# Appendix: Field needed to escape the voltage–time dilemma by nonlinear hopping

A resistive memory cell that stores its state in the positions of ions has to meet two demands. Under the write voltage the ions have to cross the insulating film within a short time $t_w$. With the voltage removed they have to stay in place for a long time $t_r$. Both motions pass over the same barriers, so raising the barrier to lengthen retention slows writing as well. This conflict is the voltage–time dilemma. We derive the ratio $R=t_r/t_w$ for isothermal hopping and invert it to find the field at which a prescribed ratio is reached.

## A.1 Premises and conventions

The film has thickness $L$ and lies between two planar electrodes. The coordinate $x$ runs along the normal to the film. The mobile ion has charge $q>0$, the field $E\ge 0$ points along $+x$, and $k_B$ is the Boltzmann constant. The model consists of five premises.

1. **Hopping.** The ion occupies equivalent sites at $x_n=na$, where $n$ is an integer and $a$ is the hop distance. The thickness is $L=Na$ with integer $N$. The ion hops between neighbouring sites at rates that do not depend on its earlier hops.

2. **Uniform field.** The ions neither interact with one another nor alter the field. During writing the field is uniform and constant, and the potential drop across the film is $V=EL$. During storage the field in the film is zero.

3. **One temperature.** The film has the same uniform temperature $T$ during writing and during storage.

4. **Activated rates.** A hop over a barrier $B>0$ occurs at the Arrhenius rate $\nu\exp(-B/k_BT)$, with a prefactor $\nu$ that is independent of field and direction. At zero field the barrier is $U$, and the saddle point lies midway between the two sites. The field adds the energy $-qEx$ to each site and saddle point without moving them.

5. **Transport sets both times.** No time is spent on supplying the ion at one electrode or on incorporating it at the other, and the written state has no binding energy of its own. The write time $t_w$ is the time in which the mean displacement under the field reaches $L$. The retention time $t_r$ is the time in which the root-mean-square displacement at zero field reaches $L$. Both displacements are evaluated on an unbounded chain of sites.

Sections A.2 to A.6 use these premises as they stand. Section A.7 replaces the two definitions in premise 5 by arrival times in a bounded film. Section A.8 lets the sites and saddle points of premise 4 move with the field.

## A.2 Hop rates in a field

Consider an ion on site $n$. The saddle point ahead of it lies at $x_n+a/2$, so the field lowers this saddle point relative to the site by $qaE/2$. The saddle point behind it lies at $x_n-a/2$ and is raised relative to the site by the same amount. The barriers for forward ($+$) and backward ($-$) hops are therefore

$$B_\pm=U\mp\tfrac12 qaE. \tag{A1}$$

They are the same on all sites, because the field is uniform. Premise 4 requires $B_+>0$, which restricts the field to $qaE<2U$.

We define the reduced field $u$ and the zero-field rate $\Gamma_0$ for a hop in one specified direction:

$$u=\frac{qaE}{2k_BT},\qquad \Gamma_0=\nu\exp\left(-\frac{U}{k_BT}\right). \tag{A2}$$

Inserting (A1) into the Arrhenius rate gives

$$\Gamma_\pm=\Gamma_0\,e^{\pm u}. \tag{A3}$$

The quotient $\Gamma_+/\Gamma_-=\exp(qaE/k_BT)$ is the Boltzmann factor for the energy difference $qaE$ between neighbouring sites, so the rates satisfy detailed balance. Each rate is a product of one factor that contains the barrier and another that contains the field.

## A.3 Drift velocity and diffusion coefficient

Let $p_n(t)$ be the probability of finding the ion on site $n$ at time $t$, given that it started on site $0$. Site $n$ gains probability through forward hops from $n-1$ and backward hops from $n+1$, and loses it through hops in either direction. By premise 1 the probabilities obey the master equation

$$\frac{dp_n}{dt}=\Gamma_+p_{n-1}+\Gamma_-p_{n+1}-(\Gamma_++\Gamma_-)\,p_n. \tag{A4}$$

The number of hops up to time $t$ follows a Poisson distribution with mean $(\Gamma_++\Gamma_-)t$. Since $|n|$ cannot exceed that number, all moments of $n$ are finite. For a polynomial $f$ we write $\langle f\rangle=\sum_n f(n)\,p_n$. We multiply (A4) by $f(n)$, sum over $n$, and shift the summation index by one in each gain term. This yields

$$\frac{d\langle f\rangle}{dt}=\Gamma_+\langle f(n+1)-f(n)\rangle+\Gamma_-\langle f(n-1)-f(n)\rangle. \tag{A5}$$

For $f=n$ the two differences are $+1$ and $-1$. For $f=n^2$ they are $2n+1$ and $-2n+1$. Hence

$$\frac{d\langle n\rangle}{dt}=\Gamma_+-\Gamma_-,\qquad \frac{d\langle n^2\rangle}{dt}=2(\Gamma_+-\Gamma_-)\langle n\rangle+\Gamma_++\Gamma_-. \tag{A6}$$

The first relation shows that the mean position $a\langle n\rangle$ advances at a constant drift velocity. With (A3) this velocity is

$$v=a(\Gamma_+-\Gamma_-)=2a\Gamma_0\sinh u. \tag{A7}$$

To obtain the variance we subtract $d\langle n\rangle^2/dt=2(\Gamma_+-\Gamma_-)\langle n\rangle$ from the second relation in (A6). The terms containing $\langle n\rangle$ cancel and leave the constant $\Gamma_++\Gamma_-$. The variance of the position is zero at $t=0$, so at later times it is

$$\sigma^2(t)=a^2(\Gamma_++\Gamma_-)\,t=2a^2\Gamma_0\,t\cosh u. \tag{A8}$$

The diffusion coefficient $D$ is defined at zero field by $\sigma^2=2Dt$. Setting $u=0$ in (A8) gives

$$D=a^2\Gamma_0. \tag{A9}$$

We can now eliminate $\Gamma_0$ from (A7) and express the drift at finite field through the diffusion at zero field:

$$v=\frac{2D}{a}\sinh\left(\frac{qaE}{2k_BT}\right). \tag{A10}$$

The mobility $\mu$ is the limit of $v/E$ as $E\to0$. Because $\sinh u/u\to1$, equation (A10) gives $\mu=qD/k_BT$, which is the Einstein relation.

## A.4 Ratio of retention time to write time

By premise 5 the write time satisfies $vt_w=L$. At zero field the mean displacement vanishes, so the mean-square displacement equals the variance, and the retention time satisfies $2Dt_r=L^2$. With (A7), (A9) and $L=Na$,

$$t_w=\frac{L}{v}=\frac{N}{2\Gamma_0\sinh u},\qquad t_r=\frac{L^2}{2D}=\frac{N^2}{2\Gamma_0}. \tag{A11}$$

Inserting $t_w$ into (A8) gives the relative spread of the ion positions at the end of writing, $\sigma/L=\sqrt{\coth u/N}$. For $N\tanh u\gg1$ the ions thus travel as a packet that is narrow compared with the film.

Both times in (A11) are proportional to $1/\Gamma_0$. Dividing one by the other removes this factor:

$$R=\frac{t_r}{t_w}=N\sinh u=\frac{L}{a}\sinh\left(\frac{qaE}{2k_BT}\right). \tag{A12}$$

The barrier $U$ and the prefactor $\nu$ have cancelled. A change in either of them multiplies the retention time and the write time by the same factor and leaves $R$ unchanged.

To isolate the role of nonlinearity, suppose that the drift followed the linear law $v=\mu E$ at all fields. The Einstein relation would then give

$$R_{\rm lin}=\frac{L^2}{2D}\,\frac{\mu E}{L}=\frac{qV}{2k_BT}. \tag{A13}$$

The hop distance has dropped out as well, and the thickness enters through $V$ alone. For an ion of given charge at a given temperature, linear transport would therefore need the voltage

$$V_{\rm lin}=\frac{2k_BT}{q}\,R \tag{A14}$$

to reach a ratio $R$. This is the quantitative form of the dilemma: under linear transport a tenfold gain in retention at fixed write time costs a tenfold voltage.

Since $Nu=qV/2k_BT$, the hopping result (A12) can be written as

$$R=R_{\rm lin}\,\frac{\sinh u}{u}. \tag{A15}$$

The factor $\sinh u/u=1+u^2/6+\dots$ has a power series with positive coefficients, so it exceeds one and increases for $u>0$. For large $u$ it approaches $e^u/2u$. The gain over linear transport is thus governed by the work $qaE$ done in a single hop, measured against $2k_BT$.

## A.5 The required field

Let the cell be specified by a longest admissible write time $t_w^*$ and a shortest admissible retention time $t_r^*$, and put $R^*=t_r^*/t_w^*$. The two demands $t_w\le t_w^*$ and $t_r\ge t_r^*$ together imply $R\ge R^*$. The hyperbolic sine increases strictly, so by (A12) this condition is equivalent to

$$u\ge u^*=\operatorname{arcsinh}\left(\frac{R^*}{N}\right). \tag{A16}$$

Restoring the field with (A2) gives $E\ge E^*$, where

$$\boxed{\,E^*=\frac{2k_BT}{qa}\operatorname{arcsinh}\left(\frac{R^*a}{L}\right)\,} \tag{A17}$$

The corresponding potential drop across the film is

$$V^*=E^*L=\frac{2k_BT}{q}\,N\operatorname{arcsinh}\left(\frac{R^*}{N}\right). \tag{A18}$$

**Dependence on the ratio.** Put $y=R^*/N$. For $y\ll1$ we have $\operatorname{arcsinh}y\simeq y$, and (A18) reduces to the linear result (A14). For large $y$ we start from $\operatorname{arcsinh}y=\ln\bigl(y+\sqrt{1+y^2}\bigr)$ and take the factor $2y$ out of the logarithm:

$$\operatorname{arcsinh}y=\ln(2y)+\ln\frac{1+\sqrt{1+y^{-2}}}{2}. \tag{A19}$$

The last term is positive. The inequalities $\sqrt{1+z}\le1+z/2$ and $\ln(1+z)\le z$, valid for $z\ge0$, show that it is at most $1/4y^2$. For $R^*\gg N$ the required field is therefore

$$E^*\simeq\frac{2k_BT}{qa}\ln\left(\frac{2R^*a}{L}\right), \tag{A20}$$

with an absolute error of at most $(2k_BT/qa)/4y^2$. In this regime a tenfold increase of $R^*$ adds the fixed amount $(2k_BT/qa)\ln10$ to the field. Escaping the dilemma means replacing the proportional growth of the voltage in (A14) by this logarithmic growth.

**Dependence on thickness and hop distance.** At fixed $R^*$, $q$ and $T$, the voltage (A18) depends on the two lengths through $N=L/a$. Treating $N$ as continuous and using $y/\sqrt{1+y^2}=\tanh u^*$, we find

$$\frac{\partial V^*}{\partial N}=\frac{2k_BT}{q}\,\bigl(u^*-\tanh u^*\bigr)>0. \tag{A21}$$

The required voltage thus falls when the film is crossed in fewer hops. Thinning the film at fixed $a$ lowers $V^*$, although it raises $E^*$ because the argument in (A17) grows. Lengthening the hop at fixed $L$ lowers both $V^*$ and $E^*$. At fixed $R^*$, $a$ and $L$, both quantities are proportional to $T/q$.

## A.6 The barrier that goes with the field

The condition $E\ge E^*$ secures the ratio of the two times. Their separate values depend on $\Gamma_0$, and so the two demands also constrain the barrier. By (A11), retention requires $\Gamma_0\le N^2/2t_r^*$. With (A2) this becomes

$$U\ge U_{\min}=k_BT\ln\left(\frac{2\nu t_r^*}{N^2}\right). \tag{A22}$$

Writing requires $\Gamma_0\ge N/(2t_w^*\sinh u)$, which becomes

$$U\le U_{\max}=k_BT\ln\left(\frac{2\nu t_w^*\sinh u}{N}\right). \tag{A23}$$

Subtracting the two limits gives the width of the interval of admissible barriers:

$$U_{\max}-U_{\min}=k_BT\ln\left(\frac{N\sinh u}{R^*}\right). \tag{A24}$$

For $E<E^*$ the right side is negative, and no barrier meets both demands. At $E=E^*$ the interval consists of the single value $U_{\min}$, and for $E>E^*$ it has a finite width. Thus $E^*$ is the smallest field at which some choice of barrier satisfies the specification. A film with $U>U_{\min}$ retains for longer than required, by the factor $\exp[(U-U_{\min})/k_BT]$. The field that writes it within $t_w^*$ follows from (A17) with $R^*$ multiplied by that factor.

It remains to check the requirement $B_+>0$ of premise 4 at the threshold. There $U=U_{\min}=U_{\max}$, and the field lowers the forward barrier by $k_BTu^*$. Subtracting this amount from (A23) and using $2e^{-u}\sinh u=1-e^{-2u}$ gives

$$B_+^*=k_BT\ln\left[\frac{\nu t_w^*}{N}\left(1-e^{-2u^*}\right)\right]. \tag{A25}$$

The threshold solution is consistent with premise 4 when $\nu t_w^*(1-e^{-2u^*})>N$. For $u^*\gg1$ this says that the time allowed for each hop, $t_w^*/N$, has to exceed the attempt period $1/\nu$.

## A.7 Arrival times in a bounded film

We now keep premises 1 to 4 and take the electrodes into account as boundaries. The sites are $n=0,\dots,N$. The ion starts on site $0$, from which the electrode blocks backward hops. Let $\tau(E)$ be the mean time of its first arrival at site $N$. This is the write time of the bounded film. In storage the ion starts on site $N$, is blocked by the other electrode, and loses the state when it first reaches site $0$. By mirror symmetry the mean time for this process is $\tau(0)$.

Let $\theta_n$ be the mean time that an ion on site $n$ needs to reach $n+1$ for the first time. On site $0$ the forward hop is the single possibility, so $\theta_0=1/\Gamma_+$. On a site $n\ge1$ the ion waits for a mean time $1/(\Gamma_++\Gamma_-)$ and then hops. With probability $\Gamma_-/(\Gamma_++\Gamma_-)$ the hop is backward, and the ion then needs a further mean time $\theta_{n-1}+\theta_n$. Hence

$$\theta_n=\frac{1+\Gamma_-(\theta_{n-1}+\theta_n)}{\Gamma_++\Gamma_-},\qquad\text{or}\qquad \Gamma_+\theta_n=1+\Gamma_-\theta_{n-1}. \tag{A26}$$

Iterating from $\theta_0$ with $\Gamma_-/\Gamma_+=e^{-2u}$ produces a geometric sum:

$$\theta_n=\frac{1}{\Gamma_0}\sum_{j=0}^{n}e^{-(2j+1)u}=\frac{1-e^{-2(n+1)u}}{2\Gamma_0\sinh u}. \tag{A27}$$

The ion has to pass through each site in turn, so $\tau$ is the sum of $\theta_n$ from $n=0$ to $N-1$. For $u>0$ this sum is

$$\tau(E)=\frac{L}{v}\,(1-\delta),\qquad \delta=\frac1N\sum_{j=1}^{N}e^{-2ju}=\frac{1-e^{-2Nu}}{N\,(e^{2u}-1)}. \tag{A28}$$

As an average of numbers between zero and one, $\delta$ lies between zero and one. At zero field the first form of (A27) gives $\theta_n=(n+1)/\Gamma_0$, and therefore

$$\tau(0)=\frac{N(N+1)}{2\Gamma_0}=\frac{L^2}{2D}\left(1+\frac1N\right). \tag{A29}$$

The ratio of the two times in the bounded film is

$$R_b=\frac{\tau(0)}{\tau(E)}=\frac{(N+1)\sinh u}{1-\delta}. \tag{A30}$$

Each term of the sum in (A27) decreases with $u$, so $R_b$ rises steadily from one at zero field. For $R^*>1$ the equation $R_b=R^*$ thus has a single root $u_b$, with a corresponding field $E_b$. Since $R_b>N\sinh u$, this root lies below $u^*$.

To bound the difference, we equate (A30) at $u_b$ with $N\sinh u^*$, which gives $\sinh u^*/\sinh u_b=(1+1/N)/(1-\delta)$. The slope of $\ln\sinh u$ is $\coth u>1$, so

$$0<u^*-u_b<\ln\frac{1+1/N}{1-\delta}, \tag{A31}$$

where $\delta$ is taken at $u_b$. The field (A17) is therefore sufficient to reach $R^*$ in the bounded film. For $N\gg1$ and $u_b\gg1$ it exceeds $E_b$ by a fraction of about $1/(Nu^*)$.

## A.8 Sites and saddle points that move with the field

We return to the times of premise 5 and keep the constant prefactor $\nu$. In place of fixed sites and saddle points we take the minima and maxima of a tilted sinusoidal potential,

$$W(x)=\frac U2\left(1-\cos\frac{2\pi x}{a}\right)-qEx. \tag{A32}$$

At zero field this potential has period $a$ and a barrier $U$ midway between its minima, as before. With $\varphi=2\pi x/a$, the condition $dW/dx=0$ reads

$$\sin\varphi=s,\qquad s=\frac{qaE}{\pi U}. \tag{A33}$$

For $s<1$ there is a minimum at $\varphi_1=\arcsin s$, followed by a maximum at $\varphi_2=\pi-\arcsin s$. Between these points the cosine term of $W$ rises by $U\sqrt{1-s^2}$. The field term falls by $qaE(\varphi_2-\varphi_1)/2\pi$, which equals $qaE/2-Us\arcsin s$. The backward barrier exceeds the forward barrier by $qaE$, because successive minima are still a distance $a$ apart. Together these statements give

$$B_\pm=U\mp\tfrac12qaE+U\,g(s),\qquad g(s)=\sqrt{1-s^2}+s\arcsin s-1. \tag{A34}$$

Since $g(0)=0$ and $g'(s)=\arcsin s$, the function $g$ is positive for $0<s<1$. Compared with (A1), both barriers are raised by $Ug(s)$. Both rates, and with them the drift velocity, are multiplied by $\exp(-Ug/k_BT)$, while the zero-field diffusion coefficient is unchanged. The ratio of the times becomes

$$R_s=N\sinh u\,\exp\left[-\frac{U\,g(s)}{k_BT}\right]. \tag{A35}$$

With $s=2k_BTu/\pi U$, its logarithmic slope at fixed $U$ is $d\ln R_s/du=\coth u-(2/\pi)\arcsin s$, which is positive for $s<1$. The equation $R_s=R^*$ therefore has at most one root in this range, and we call the corresponding field $E_s$. Because $R_s<N\sinh u$, we have $E_s>E^*$. For the sinusoidal potential, (A17) is thus a lower bound on the required field.

## A.9 Numerical illustration: Cu⁺ in a 20 nm oxide film

Consider a model of an SiO₂ film of thickness $L$ = 20 nm containing Cu⁺ ions, so that $q$ is the elementary charge. The temperature is 300 K. The specification is a write time of one microsecond, $t_w^*$ = 1 × 10⁻⁶ s, and a retention time $t_r^*$ = 3 × 10⁸ s, or 9.5 years. We assume a hop distance $a$ = 0.5 nm and a prefactor $\nu$ = 1 × 10¹³ s⁻¹. These two values are assumed parameters, and the results below belong to the model rather than to the real oxide.

The film is crossed in $N$ = 40 hops, and the required ratio is $R^*$ = 3.0 × 10¹⁴. The thermal energy is $k_BT$ = 25.9 meV, which makes the field scale $2k_BT/qa$ equal to 0.103 V/nm. The argument of the inverse hyperbolic sine is $R^*/N$ = 7.5 × 10¹², and (A16) gives $u^*$ = 30.3. The remaining threshold values follow.

| Quantity | Equation | Value |
|---|---|---|
| Required field $E^*$ | (A17) | 3.14 V/nm |
| Required voltage $V^*$ | (A18) | 62.7 V |
| Voltage under linear transport $V_{\rm lin}$ | (A14) | 1.55 × 10¹³ V |
| Zero-field barrier $U_{\min}$ | (A22) | 1.11 eV |
| Barrier lowering $qaE^*/2$ | (A1) | 0.784 eV |
| Remaining forward barrier $B_+^*$ | (A25) | 0.321 eV |
| Diffusion coefficient $D$ | (A9) | 6.67 × 10⁻²¹ cm²/s |
| Drift velocity $v$ | (A10) | 0.0200 m/s |

Nonlinear hopping reduces the voltage from $V_{\rm lin}$ to $V^*$, that is, by the factor $\sinh u^*/u^*$ = 2.47 × 10¹¹. The remaining forward barrier is positive and equals 12.4 times $k_BT$, so the solution is consistent with premise 4. At the end of writing the relative spread of the ion positions is $\sigma/L$ = 0.16.

By (A20), each further factor of ten in $R^*$ adds 0.238 V/nm to the field, or 4.76 V to the voltage. Conversely, the film with barrier $U_{\min}$ driven at half the threshold field needs 3.87 s to be written. The field $E^*$ does not depend on the assumed prefactor, but it does depend on the assumed hop distance: doubling $a$ lowers it to 1.60 V/nm.

In the bounded film, solving (A30) gives a field $E_b$ that lies 0.081 percent below $E^*$. In the sinusoidal potential with $U=U_{\min}$, solving (A35) gives $s$ = 0.551 and $E_s$ = 3.83 V/nm, which lies 22 percent above $E^*$. The motion of the sites and saddle points thus changes the threshold more than the boundaries do, and it raises the threshold.

Solving (A12) or (A35) for the threshold means finding the field at which the ratio $t_r/t_w$ reaches $R^*$, as the figure shows for $L$ = 20 nm, $a$ = 0.5 nm and $T$ = 300 K. With fixed sites the ratio grows exponentially once the field is well above $2k_BT/qa$ and crosses $R^*$ at $E^*$, whereas the curve for the sinusoidal potential with $U=U_{\min}$ bends below it and crosses only at $E_s$. Linear transport agrees with both curves at low field, but at $E^*$ it gives a ratio of just 1200, compared with the required 3.0 × 10¹⁴.

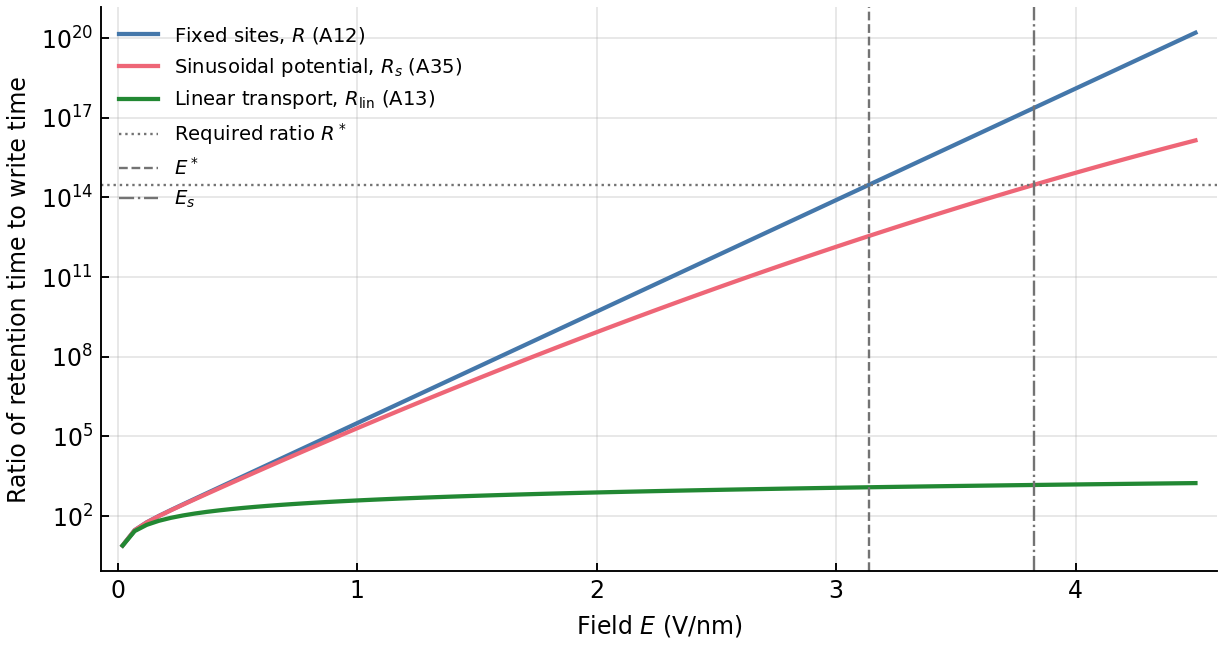

Under premises 1 to 5, the model film combines microsecond writing with 9.5 years of retention at a smallest field of 3.14 V/nm, which corresponds to 62.7 V across its 20 nm.